\section*{Long-range exchange and the regularised stiffness sum}

\textbf{Conventions.} Unit vectors $\mathbf e_i$ give the moment directions, and every pair is counted twice:
\begin{equation}
H=-\sum_{i\neq j}J_{ij}\,\mathbf e_i\cdot\mathbf e_j .
\end{equation}
Positive $J_{ij}$ favours parallel moments. The crystal is cubic, has inversion symmetry and one atom of moment $M$ and volume $\Omega$ per primitive cell; the $g$-factor is 2 and the temperature is zero. Spin labels are $\sigma=\uparrow,\downarrow$.

\textbf{Statement.} Let each spin channel have one Fermi-surface point whose velocity is parallel to $\mathbf R$, and let the region of occupied states be convex there with nonzero principal curvatures. Let $k_\sigma$ be the projection of that point on $\mathbf R/R$, and $K=k_\uparrow+k_\downarrow$. Then, for large $R$,
\begin{equation}
J(R)\simeq \frac{B\,\sin(KR+\phi)}{R^{3}},\qquad \phi=-\frac{\pi}{2},\quad B>0 .
\end{equation}
If the minority channel is gapped with decay constant $\kappa$, a parabolic band gives $J\propto e^{-\kappa R}\sin(k_\uparrow R-\theta)/R^3$ with $\tan\theta=\kappa/k_\uparrow$. The spin-wave stiffness is defined by
\begin{equation}
D=\lim_{\eta\to0^+}\frac{2\mu_B}{3M}\sum_{j\neq0}J_{0j}R_j^2\,e^{-\eta R_j/a},
\end{equation}
where $a$ is the lattice parameter and the limit is taken after the sum. The problems prove these statements, the existence of the limit being shown for the leading tail of spherical Fermi surfaces.

\section*{Problem 1. The Green function at large distance}

Find the large-$R$ form of the retarded function
\begin{equation}
G(\mathbf R,E)=\Omega\int\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf R}}{E+i0-\varepsilon_{\mathbf k}} .
\end{equation}

\textbf{Solution.} Let the surface of energy $E$ have one point whose velocity is parallel to $\mathbf R$, and let the region of lower energy be convex there with nonzero principal curvatures. Let $k$ be the projection of this point on $\mathbf R/R$, $v$ the group speed there and $\rho$ the geometric mean of the two principal radii of curvature. Then
\begin{equation}
G\simeq-\frac{A\,e^{ikR}}{R},\qquad A=\frac{\Omega\rho}{2\pi\hbar v}.
\end{equation}

\emph{Proof.} Write $d^3k=dS\,d\varepsilon/(\hbar v)$. On a surface of constant energy the phase $\mathbf k\cdot\mathbf R$ is stationary where the normal is parallel or antiparallel to $\mathbf R$. Near the parallel point, with tangential coordinates $x,y$ along the principal directions,
\begin{equation}
\mathbf k\cdot\mathbf R=kR-\frac R2\left(\frac{x^2}{\rho_1}+\frac{y^2}{\rho_2}\right).
\end{equation}
The two Gaussian integrals give $2\pi\rho\,e^{ikR}/(iR)$ with $\rho=\sqrt{\rho_1\rho_2}$. Since $dk/d\varepsilon=1/(\hbar v)>0$, the energy contour closes in the upper half-plane, where the pole $\varepsilon=E+i0$ contributes $-2\pi i$. At the antiparallel point the contour closes below and meets no pole. Hence
\begin{equation}
G\simeq\frac{\Omega}{8\pi^3}\,(-2\pi i)\,\frac{1}{\hbar v}\,\frac{2\pi\rho}{iR}\,e^{ikR},
\end{equation}
which is the stated form.

For a parabolic band of mass $m$, extended over all $\mathbf k$, one has $\rho=k$ and $v=\hbar k/m$, so $A=m\Omega/(2\pi\hbar^2)$. This $G$ solves $(E+\hbar^2\nabla^2/2m)G=\Omega\,\delta(\mathbf R)$ with an outgoing wave, so here the formula holds at every $R>0$.

\section*{Problem 2. Exchange when both channels are metallic}

Take one orbital per site and a local exchange splitting $\Delta$. For small rotations the magnetic force theorem gives the Liechtenstein formula
\begin{equation}
J(R)=\frac{\Delta^2}{4\pi}\,\mathrm{Im}\int_{-\infty}^{E_F}G_\uparrow(\mathbf R,E)\,G_\downarrow(-\mathbf R,E)\,dE .
\end{equation}
Find its tail.

\textbf{Solution.} With all quantities taken at $E_F$,
\begin{equation}
J(R)\simeq-\frac{\Delta^2A_\uparrow A_\downarrow}{4\pi K'}\,\frac{\cos KR}{R^3},\qquad
K'=\frac1{\hbar v_\uparrow}+\frac1{\hbar v_\downarrow}.
\end{equation}
For parabolic bands of equal mass this becomes
\begin{equation}
J(R)\simeq-\frac{C\cos KR}{R^3},\qquad
C=\frac{\hbar^2(k_\uparrow^2-k_\downarrow^2)^2\,k_\uparrow k_\downarrow\,\Omega^2}{64\pi^3 m\,K}.
\end{equation}

\emph{Proof.} Inversion symmetry gives $G_\downarrow(-\mathbf R)=G_\downarrow(\mathbf R)$. Retarded functions are analytic in the upper half of the energy plane, so the path may be moved to $E=E_F+iy$, running from $y=\infty$ to $y=0$. Near its endpoint $y=0$ one has $K(E)\simeq K+iyK'$, and the integrand decays as $e^{-yK'R}$. For large $R$ the neighbourhood of $E_F$ therefore gives the leading term:
\begin{equation}
\int_{-\infty}^{E_F}G_\uparrow G_\downarrow\,dE\simeq
-i\,\frac{A_\uparrow A_\downarrow e^{iKR}}{R^2}\int_0^\infty e^{-yK'R}dy
=-i\,\frac{A_\uparrow A_\downarrow e^{iKR}}{K'R^3}.
\end{equation}
The imaginary part of $-ie^{iKR}$ is $-\cos KR=\sin(KR-\pi/2)$. Two powers of $1/R$ come from the two Green functions and one from the sharp Fermi edge.

For parabolic bands insert $A_\sigma=m\Omega/(2\pi\hbar^2)$, $\Delta=\hbar^2(k_\uparrow^2-k_\downarrow^2)/(2m)$ and $K'=mK/(\hbar^2k_\uparrow k_\downarrow)$.

\section*{Problem 3. Exchange when one channel is gapped}

Let $E_F$ lie below the bottom $E_\downarrow$ of the parabolic minority band and inside the majority band. Find the tail.

\textbf{Solution.} With $\kappa=\sqrt{2m(E_\downarrow-E_F)}/\hbar$ and $\theta=\arctan(\kappa/k_\uparrow)$,
\begin{equation}
J(R)\simeq\frac{\hbar^2(k_\uparrow^2+\kappa^2)^{3/2}k_\uparrow\kappa\,\Omega^2}{64\pi^3m}\;
\frac{e^{-\kappa R}\sin(k_\uparrow R-\theta)}{R^3}.
\end{equation}

\emph{Proof.} The retarded root is $k_\downarrow=i\kappa$. On the path $E_F+iy$ the imaginary parts of both wave numbers increase with $y$, so the endpoint again gives the leading term. The metallic result, written as $\mathrm{Im}[-iC e^{iKR}]/R^3$, is continued with
\begin{equation}
K=k_\uparrow+i\kappa=\sqrt{k_\uparrow^2+\kappa^2}\;e^{i\theta},\qquad
k_\uparrow k_\downarrow=ik_\uparrow\kappa .
\end{equation}
The factor $i$ in $C$ cancels $-i$, and $1/K$ supplies $e^{-i\theta}$. The gapped channel thus drops out of the wave number of the oscillation and enters through the decay, the phase and the amplitude. Since $|J|R^2$ is bounded by a constant times $e^{-\kappa R}/R$ at large $R$, the stiffness sum now converges absolutely.

\section*{Problem 4. The stiffness sum in a metal}

Derive the formula for $D$. Show that without the exponential factor the sum diverges for spherical Fermi surfaces, and that the factor gives the leading tail a finite limit.

\textbf{Solution.} The magnon energy is
\begin{equation}
\hbar\omega_{\mathbf q}=\frac{4\mu_B}{M}\sum_{j\neq0}J_{0j}\,[1-\cos(\mathbf q\cdot\mathbf R_j)] ,
\end{equation}
and $D$ is its coefficient of $q^2$. The leading tail contributes
\begin{equation}
D_{\rm tail}(\eta)=-\frac{2\mu_BC}{3M}\,L(\eta),\qquad
L(\eta)=\sum_{\mathbf R\neq0}\frac{\cos KR}{R}\,e^{-\eta R/a},
\end{equation}
and $L(\eta)$ has a finite limit for $\eta\to0^+$ if $K$ differs from the length of every reciprocal-lattice vector $\mathbf G$.

\emph{Proof of the formula.} An atom has spin $S=M/(2\mu_B)$ and feels the torque of $2\sum_jJ_{ij}\mathbf e_j$. Linearising the precession equation gives $\hbar\omega=(2/S)\sum_jJ_{0j}[1-\cos(\mathbf q\cdot\mathbf R_j)]$, which is the magnon energy above. Replace $J_{0j}$ by $J_{0j}e^{-\eta R_j/a}$. For $\eta>0$ the sum converges absolutely and may be expanded term by term. Cubic symmetry replaces $(\mathbf q\cdot\mathbf R_j)^2$ by $q^2R_j^2/3$ in the sum, so the prefactor is $(4\mu_B/M)(1/2)(1/3)=2\mu_B/(3M)$.

\emph{Proof of the divergence.} At $\eta=0$ the terms $J R^2$ behave as $-C\cos(KR)/R$. The layers in which $\cos KR\ge1/2$ have a fixed thickness, and the number of sites in them grows as $R^2$. Each layer adds terms of one sign whose sum grows as $R$. The partial sums over growing spheres therefore do not settle, and absolute convergence is excluded as well.

\emph{Proof of the limit.} Put $\mu=\eta/a-iK$ and choose any real $\lambda>0$. The function $(e^{-\mu R}-e^{-\lambda R})/R$ has the value $\lambda-\mu$ at $R=0$, and the Fourier transform of $e^{-\mu R}/R$ is $4\pi/(q^2+\mu^2)$. Poisson summation, with the site $\mathbf R=0$ removed, gives
\begin{equation}
\begin{split}
L(\eta)={}&\frac{4\pi}{\Omega}\,\mathrm{Re}\sum_{\mathbf G}\left[\frac1{G^2+\mu^2}-\frac1{G^2+\lambda^2}\right]\\
&+\frac{\eta}{a}-\lambda+\sum_{\mathbf R\neq0}\frac{e^{-\lambda R}}{R}.
\end{split}
\end{equation}
The bracket falls as $G^{-4}$, so the sum over $\mathbf G$ converges absolutely. For $\eta\to0^+$ one has $\mu^2\to-K^2$, and every term stays finite when $K\neq|\mathbf G|$. The term $\mathbf G=0$ tends to $-4\pi/(\Omega K^2)$ in its first part; this is the regularised value of the radial integral $(4\pi/\Omega)\int_0^\infty R\cos(KR)\,dR$.

\section*{Problem 5. bcc Fe along [111]}

Apply the results to the atoms on the $\langle111\rangle$ axes of bcc Fe. Use the compiled spin moment $M=$ 2.13 $\mu_B$ per atom (Ekholm 2018). The exchange is that of a model: an assumed lattice parameter $a=$ 0.29 nm, assumed spherical Fermi surfaces with $k_\uparrow=$ 12 nm$^{-1}$ and $k_\downarrow=$ 10 nm$^{-1}$, and an assumed band mass equal to the electron mass. The leading tail is used at every neighbour.

\textbf{Solution.} The neighbours lie at $R_n=nb$ with $b=\sqrt3\,a/2$. With $\vartheta=Kb$, the eight $\langle111\rangle$ directions together contribute
\begin{equation}
D_{111}=\frac{16\mu_BC}{3Mb}\,\ln\left|2\sin\frac{\vartheta}{2}\right| ,
\end{equation}
which is −0.181 meV\,nm$^2$ for the model.

\emph{Why the axis qualifies.} At a nondegenerate band point on [111] the threefold rotation leaves the velocity unchanged, so a nonzero velocity lies along the axis. The same symmetry makes the two principal curvatures equal. A Fermi-surface point on the axis is thus a stationary point for $\mathbf R\parallel[111]$. The model has one such point per spin with velocity along $+\mathbf R$.

\emph{Exchange along the axis.} The model gives $\Delta=$ 1.68 eV, $b=$ 0.251 nm, $C=$ 0.0603 meV\,nm$^3$ and $\vartheta=$ 5.53 rad. The leading tail is then

\begin{tabular}{cc}
$n$ & $J(R_n)$ (meV)\\
1 & −2.76\\
2 & −0.0261\\
3 & 0.0912\\
4 & 0.0591\\
5 & 0.0243
\end{tabular}

The oscillation has the wavelength $2\pi/K=$ 0.286 nm. Because $\pi<\vartheta<2\pi$, the atoms sample it with the reduced phase step $2\pi-\vartheta$, and the sampled sequence has the longer period of 8.29 neighbour spacings.

\emph{The regularised row sum.} Set $x=\eta b/a=\sqrt3\,\eta/2$. The series $\sum_{n\ge1} z^n/n=-\ln(1-z)$ with $z=e^{-x+i\vartheta}$ gives
\begin{equation}
\sum_{n=1}^\infty\frac{\cos n\vartheta}{n}e^{-nx}=-\frac12\ln\left(1-2e^{-x}\cos\vartheta+e^{-2x}\right).
\end{equation}
Multiplication by $-(2\mu_B/3M)(8C/b)$ yields

\begin{tabular}{cc}
$\eta$ & $D_{111}(\eta)$ (meV\,nm$^2$)\\
0.2 & −0.217\\
0.05 & −0.193\\
$\to0$ & −0.181
\end{tabular}

At $\eta=0$ the row series converges conditionally: $\vartheta$ is not a multiple of $2\pi$, while $|\cos n\vartheta|\ge(1+\cos2n\vartheta)/2$ makes the sum of absolute values diverge. By Abel's theorem the regularised limit equals the ordinary row sum.

The plot below shows $D_{111}$, divided by $16\mu_BC/(3Mb)$, against the phase step $\vartheta$ for $\eta\to0$ and for $\eta=$ 0.2. The limit is positive in the middle of the range and negative towards both ends, where the model lies with $\vartheta=$ 5.53 rad. The exponential factor changes the sum most near $\vartheta=0$ and $2\pi$, where the unregularised row sum diverges.

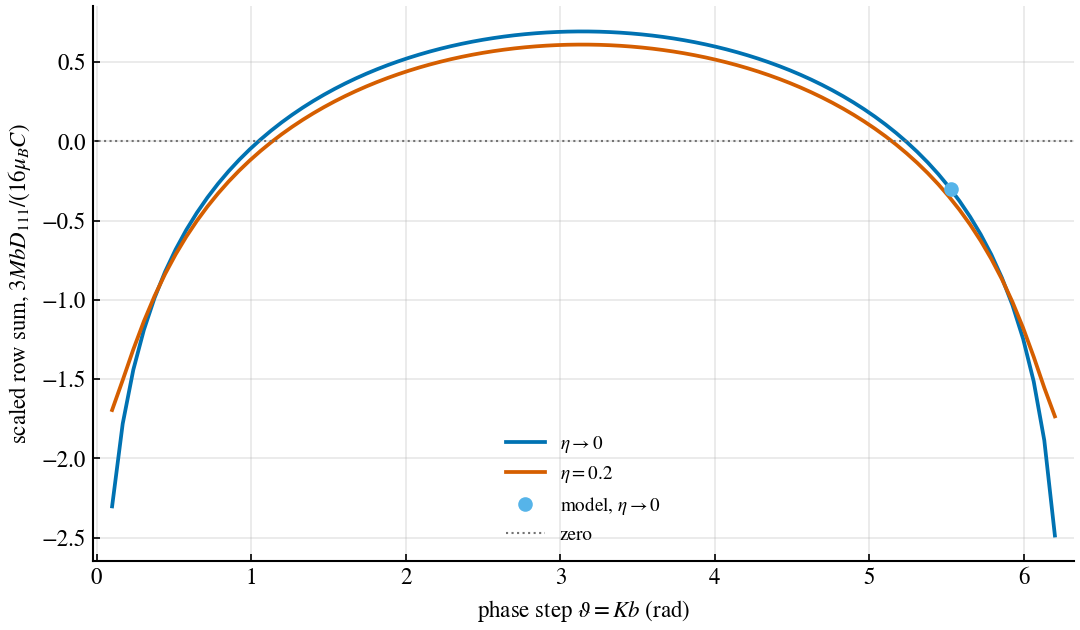

\emph{The full lattice.} For all sites together the sphere-by-sphere sum diverges, as Problem 4 shows, and the exponential factor is used to regularise it. The shortest nonzero reciprocal vector of the bcc lattice has length $2\sqrt2\,\pi/a=$ 30.6 nm$^{-1}$. The model has $K=$ 22.0 nm$^{-1}$, which is smaller, so the condition $K\neq|\mathbf G|$ is met and the leading tail gives a finite contribution to $D$. The value $D_{111}$ is the share of the $\langle111\rangle$ rows in it.

\emph{A gapped variant.} If the minority channel of the model were gapped, with an assumed $\kappa=$ 2 nm$^{-1}$, each step along [111] would multiply the exponential factor by $e^{-\kappa b}=$ 0.605, and the full stiffness sum would converge absolutely.